# Mayer ring resummation for a dilute system of charges

## Statement

A classical system holds several species of mobile point charges in a homogeneous dielectric. Species $i$ has charge $z_i e$ and number density $\rho_i$. Define

$$
\beta=\frac{1}{k_BT},\qquad
\ell_B=\frac{\beta e^2}{4\pi\varepsilon_0\varepsilon},\qquad
\kappa^2=4\pi\ell_B\sum_i\rho_i z_i^2 .
$$

Each Coulomb ring diagram of the Mayer expansion diverges. Their resummed contribution to the excess Helmholtz free energy is finite:

$$
\boxed{\;\frac{\beta A_{\rm ring}}{V}
=\frac12\int\!\frac{d^3k}{(2\pi)^3}\left[\ln\!\left(1+\frac{\kappa^2}{k^2}\right)-\frac{\kappa^2}{k^2}\right]
=-\frac{\kappa^3}{12\pi}\;}
$$

The sum of all open chains of Coulomb bonds between charges of species $i$ and $j$ is the screened bond

$$
\boxed{\;q_{ij}(r)=-z_iz_j\,\ell_B\,\frac{e^{-\kappa r}}{r}\;}
$$

## Premises and conventions

1. **Interaction.** The pair energy is $w_{ij}(r)+u_{ij}(r)$. Here $w_{ij}$ is a short-range repulsion that keeps opposite charges apart, and $\beta u_{ij}=z_iz_j\ell_B/r$. The relative permittivity $\varepsilon$ is independent of the densities $\rho_i$.
2. **Neutrality.** $\sum_i\rho_iz_i=0$, and the system is uniform in the thermodynamic limit.
3. **Retained diagrams.** $A_{\rm ring}$ collects the diagrams in which every vertex meets exactly two Coulomb lines and no short-range bond. All other contributions to the excess free energy are left out of $A_{\rm ring}$.
4. **Order of limits.** The Coulomb line is first given a cutoff $\alpha>0$ and a coupling $\lambda$,
$$
\lambda\phi_{ij}(r)=-\lambda z_iz_j\ell_B\frac{e^{-\alpha r}}{r}.
$$
The series is summed at small $\lambda$ and continued analytically to $\lambda=1$. Then $\alpha\to0$. This defines the resummed value.

Fourier transforms follow $\tilde f(\mathbf k)=\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}f(\mathbf r)$, with the factor $(2\pi)^{-3}$ in the inverse.

## Proof

### Step 1. From Mayer bonds to Coulomb rings

Mayer's theorem expresses $-\beta A_{\rm ex}/V$ as the sum of connected diagrams without articulation points. Each vertex carries a density and is summed over species. Each bond is the Mayer function $f_{ij}=e^{-\beta(w_{ij}+u_{ij})}-1$. A sum over labelled diagrams with $n$ vertices carries the factor $1/n!$, and one factor $1/V$ removes the overall translation.

With $f^s_{ij}=e^{-\beta w_{ij}}-1$ and the regularised Coulomb line, the bond separates formally into

$$
f_{ij}=f^s_{ij}+(1+f^s_{ij})\sum_{m\ge1}\frac{(\lambda\phi_{ij})^m}{m!}.
$$

Two vertices can therefore be joined by $m$ parallel Coulomb lines with weight $1/m!$.

The diagram with two vertices and a single Coulomb line is proportional to $\left(\sum_i\rho_iz_i\right)^2$. Its spatial integral is finite for $\alpha>0$, so it vanishes by neutrality. The ring sum thus starts at $n=2$.

For $n\ge3$, the number of distinct rings through $n$ labelled vertices is $(n-1)!/2$: cyclic rotations and the two directions of travel give the same ring. Division by $n!$ gives the weight $1/(2n)$. For $n=2$, the two parallel lines give $1/2!$ and the labels give another $1/2!$. The product is $1/4$, which is again $1/(2n)$.

### Step 2. Value of one ring

The regularised line has the transform

$$
\tilde\phi_{ij}(k)=-\frac{4\pi\ell_Bz_iz_j}{k^2+\alpha^2}.
$$

It follows from the radial integral

$$
\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}\frac{e^{-\alpha r}}{r}
=\frac{4\pi}{k}\int_0^\infty dr\,\sin(kr)\,e^{-\alpha r}
=\frac{4\pi}{k^2+\alpha^2}.
$$

Insert the inverse transform for every line of a ring. Integration over the position of a vertex forces the wave vectors of its two lines to agree. After $n-1$ such integrations one wave vector remains, and the last position integral gives $V$, which cancels the prefactor $1/V$.

Every vertex belongs to two lines and so contributes $z_i^2$. Its species sum is $\sum_i\rho_iz_i^2$. The contribution of the $n$-ring to $-\beta A_{\rm ring}/V$ is therefore

$$
R_n=\frac{1}{2n}\int\!\frac{d^3k}{(2\pi)^3}
\left(-\frac{\lambda\kappa^2}{k^2+\alpha^2}\right)^n .
$$

### Step 3. Each ring diverges when the cutoff is removed

Write

$$
\frac{1}{(k^2+\alpha^2)^n}=\frac{1}{\Gamma(n)}\int_0^\infty dt\,t^{n-1}e^{-t(k^2+\alpha^2)}
$$

and use the Gaussian integral $\int d^3k\,(2\pi)^{-3}e^{-tk^2}=(4\pi t)^{-3/2}$. For $n\ge2$ this gives

$$
R_n=\frac{(-\lambda\kappa^2)^n}{2n}\,
\frac{\Gamma(n-\frac32)}{8\pi^{3/2}\,\Gamma(n)}\,\alpha^{3-2n}.
$$

The exponent $3-2n$ is negative for every $n\ge2$, so each ring diverges as $\alpha\to0$. The first two are

$$
R_2=\frac{\lambda^2\kappa^4}{32\pi\alpha},\qquad
R_3=-\frac{\lambda^3\kappa^6}{192\pi\alpha^3}.
$$

Their signs alternate and their divergences grow with $n$. The sum must therefore be formed before the cutoff is removed.

### Step 4. Sum at finite cutoff

Set $x=\lambda\kappa^2/(k^2+\alpha^2)$ and choose $0<\lambda\kappa^2<\alpha^2$. Then $x\le\lambda\kappa^2/\alpha^2<1$ for all $k$, and

$$
\sum_{n\ge2}\frac{x^n}{2n}\le\frac{x^2}{4(1-x)} .
$$

The right-hand side is integrable over $\mathbf k$, since it falls as $k^{-4}$ at large $k$. Sum and integral may thus be exchanged. The logarithmic series

$$
\sum_{n\ge2}\frac{(-x)^n}{n}=-\ln(1+x)+x
$$

gives, after the sign change from $-\beta A$ to $\beta A$,

$$
F_\alpha(\lambda)\equiv-\sum_{n\ge2}R_n
=\frac12\int\!\frac{d^3k}{(2\pi)^3}\,\bigl[\ln(1+x)-x\bigr].
$$

### Step 5. Closed form and continuation

Differentiate with respect to $\lambda$:

$$
\frac{dF_\alpha}{d\lambda}=\frac{\kappa^2}{2}\int\!\frac{d^3k}{(2\pi)^3}
\left[\frac{1}{k^2+\alpha^2+\lambda\kappa^2}-\frac{1}{k^2+\alpha^2}\right].
$$

Differentiation under the integral is permitted because the magnitude of the differentiated integrand is bounded by a constant times $(k^2+\alpha^2)^{-2}$ on every bounded interval of $\lambda\ge0$.

For positive $a$ and $b$, the identity $k^2/(k^2+a^2)=1-a^2/(k^2+a^2)$ gives

$$
\int\!\frac{d^3k}{(2\pi)^3}\left[\frac1{k^2+a^2}-\frac1{k^2+b^2}\right]
=\frac{1}{2\pi^2}\int_0^\infty\!dk\left[\frac{b^2}{k^2+b^2}-\frac{a^2}{k^2+a^2}\right]
=\frac{b-a}{4\pi}.
$$

With $a=\sqrt{\alpha^2+\lambda\kappa^2}$ and $b=\alpha$,

$$
\frac{dF_\alpha}{d\lambda}=\frac{\kappa^2}{8\pi}\left[\alpha-\sqrt{\alpha^2+\lambda\kappa^2}\right].
$$

Since $F_\alpha(0)=0$, integration yields

$$
F_\alpha(\lambda)=\frac{\lambda\alpha\kappa^2}{8\pi}
-\frac{(\alpha^2+\lambda\kappa^2)^{3/2}-\alpha^3}{12\pi}.
$$

This function is analytic in $\lambda$ except on a cut along the negative real axis from $-\alpha^2/\kappa^2$ to $-\infty$. The positive axis is free of singularities, so the continuation from small $\lambda$ to $\lambda=1$ is unique along it. The expansion of $F_\alpha$ in $\lambda$ reproduces $-R_2$ and $-R_3$ as its second- and third-order terms.

### Step 6. Removal of the cutoff

At $\lambda=1$ the closed form gives

$$
\lim_{\alpha\to0}F_\alpha(1)=-\frac{\kappa^3}{12\pi}.
$$

The integral has the same limit. The function $x-\ln(1+x)$ is non-negative and increases with $x\ge0$, while $x$ increases at every fixed $k>0$ as $\alpha$ decreases. Monotone convergence therefore allows $\alpha=0$ to be set inside the integral. This proves the first boxed result.

Step 6 is illustrated by plotting the magnitudes of $F_\alpha$, $R_2$ and $R_3$, each divided by $\kappa^3$, against $\alpha/\kappa$ at fixed $\lambda=1$. As the cutoff is removed, the two single rings grow without bound, the three-vertex ring more steeply, while the resummed value levels off at $1/(12\pi)$. At large cutoff the sum merges with the two-vertex ring.

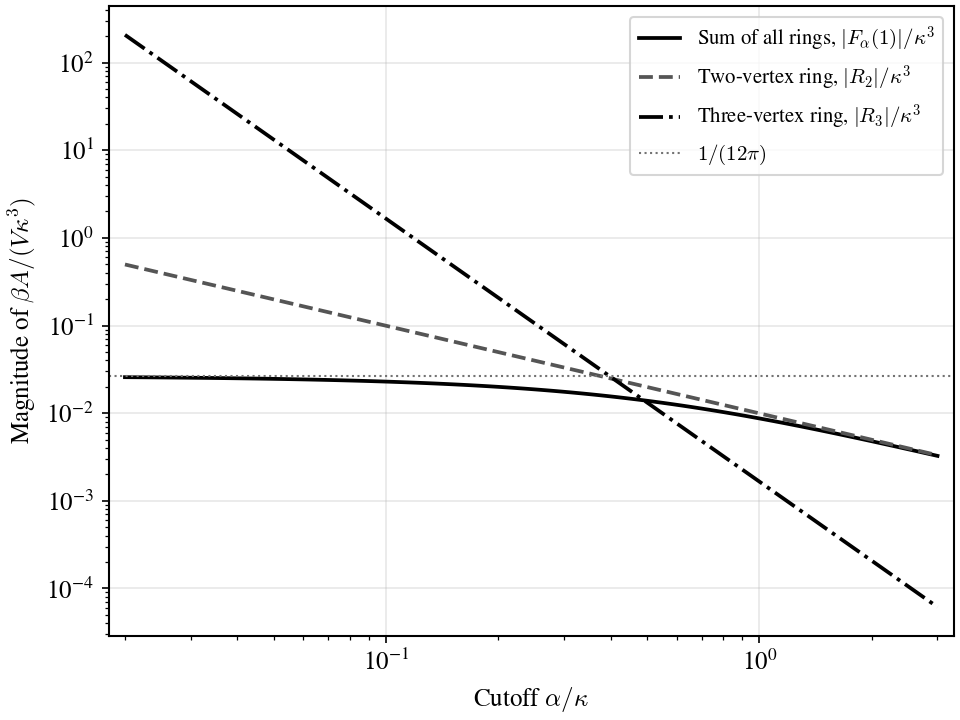

A direct evaluation agrees. With $k=\kappa s$,

$$
\frac{\beta A_{\rm ring}}{V}
=\frac{\kappa^3}{4\pi^2}\int_0^\infty ds\,s^2
\left[\ln\!\left(1+\frac1{s^2}\right)-\frac1{s^2}\right].
$$

Integrate by parts with $s^3/3$ as the antiderivative of $s^2$. The boundary term vanishes as $s$ at the lower end and as $1/s$ at the upper end. The derivative of the bracket is $2/[s^3(s^2+1)]$, so the integral over $s$ equals

$$
-\frac23\int_0^\infty\frac{ds}{s^2+1}=-\frac{\pi}{3},
$$

and the prefactor turns this into $-\kappa^3/(12\pi)$.

### Step 7. Chain sum

An open chain has two fixed end vertices, $i$ and $j$, and $m\ge0$ intermediate vertices. The intermediate vertices are integrated over position and summed over species with their densities. Their $m!$ labellings cancel the factor $1/m!$, so each chain has weight one. Every intermediate vertex adds one factor $-\lambda\kappa^2/(k^2+\alpha^2)$. For $\lambda\kappa^2<\alpha^2$ the geometric series gives

$$
\tilde q_{ij}(k)=-\frac{4\pi\lambda\ell_Bz_iz_j}{k^2+\alpha^2}
\sum_{m\ge0}\left(-\frac{\lambda\kappa^2}{k^2+\alpha^2}\right)^m
=-\frac{4\pi\lambda\ell_Bz_iz_j}{k^2+\alpha^2+\lambda\kappa^2}.
$$

The transform in Step 2, read backwards, gives

$$
q_{ij}(r)=-\lambda z_iz_j\ell_B\frac{e^{-r\sqrt{\alpha^2+\lambda\kappa^2}}}{r}.
$$

Continuation to $\lambda=1$ followed by $\alpha\to0$ proves the second boxed result.

### Step 8. Consistency of rings and chains

Combining the two fractions in $dF_\alpha/d\lambda$ gives

$$
\frac{dF_\alpha}{d\lambda}
=-\frac12\int\!\frac{d^3k}{(2\pi)^3}\,
\frac{\lambda\kappa^4}{(k^2+\alpha^2)(k^2+\alpha^2+\lambda\kappa^2)}
=-\frac12\sum_{ij}\rho_i\rho_j\int d^3r\,\phi_{ij}(r)\,q_{ij}(r).
$$

The last equality is Parseval's theorem. It states that a ring with one line marked is that line closed by a chain. At $\alpha=0$ the position integral is elementary:

$$
\frac{dF_0}{d\lambda}
=-\frac{\lambda}{2}\,\ell_B^2\Bigl(\sum_i\rho_iz_i^2\Bigr)^2
\int_0^\infty4\pi\,e^{-\sqrt\lambda\,\kappa r}dr
=-\frac{\sqrt\lambda\,\kappa^3}{8\pi}.
$$

Integration from $\lambda=0$ to $1$ multiplies $-\kappa^3/(8\pi)$ by $2/3$ and returns $-\kappa^3/(12\pi)$. $\blacksquare$

## Consequence: adding a neutral set of charges

Let a set contain $\nu_i$ charges of species $i$, with $\sum_i\nu_iz_i=0$. Adding it at fixed $T$ and $V$ changes $\kappa^2$ by $4\pi\ell_B\sum_i\nu_iz_i^2/V$. Since $d(-\kappa^3/12\pi)/d\kappa^2=-\kappa/(8\pi)$, the change in ring free energy per added set is, in the thermodynamic limit,

$$
\Delta A_{\rm ring}=-\frac{k_BT\,\ell_B\kappa}{2}\sum_i\nu_iz_i^2 .
$$

The ring contribution thus lowers the free energy cost of forming a neutral set of charged defects.

## Numerical illustration: charged vacancies in a model memory oxide

Consider a model memory oxide at 900 K with an assumed relative permittivity of 25. It contains vacancies of charge $+2e$ at an assumed density of 10¹⁶ cm$^{-3}$. They are compensated by defects of assumed charge $-e$, whose density follows from neutrality as 2.00 × 10¹⁶ cm$^{-3}$. Both species are assumed mobile and in equilibrium, and their lattice sites are replaced by a continuum of positions.

If $\rho_v$ is the vacancy density, the charge sum is

$$
\sum_i\rho_iz_i^2=4\rho_v+2\rho_v=6\rho_v,
\qquad \kappa=\sqrt{24\pi\ell_B\rho_v}.
$$

The formulas give these values for the model:

| Quantity | Value |
|---|---|
| Bjerrum length $\ell_B$ | 0.743 nm |
| Screening length $1/\kappa$ | 42.3 nm |
| Ring free energy density $-k_BT\kappa^3/(12\pi)$ | −4.37 J/m$^3$ |
| Ring free energy per defect | −0.909 meV |
| Vacancy–compensator bond $q$ at $r=1/\kappa$ | 0.0129 |

A neutral set consists of one vacancy and two compensating defects, so $\sum_i\nu_iz_i^2=6$. Its addition changes the ring free energy by

$$
\Delta A_{\rm ring}=-3k_BT\,\ell_B\kappa,
$$

which equals −4.09 meV per set in this model.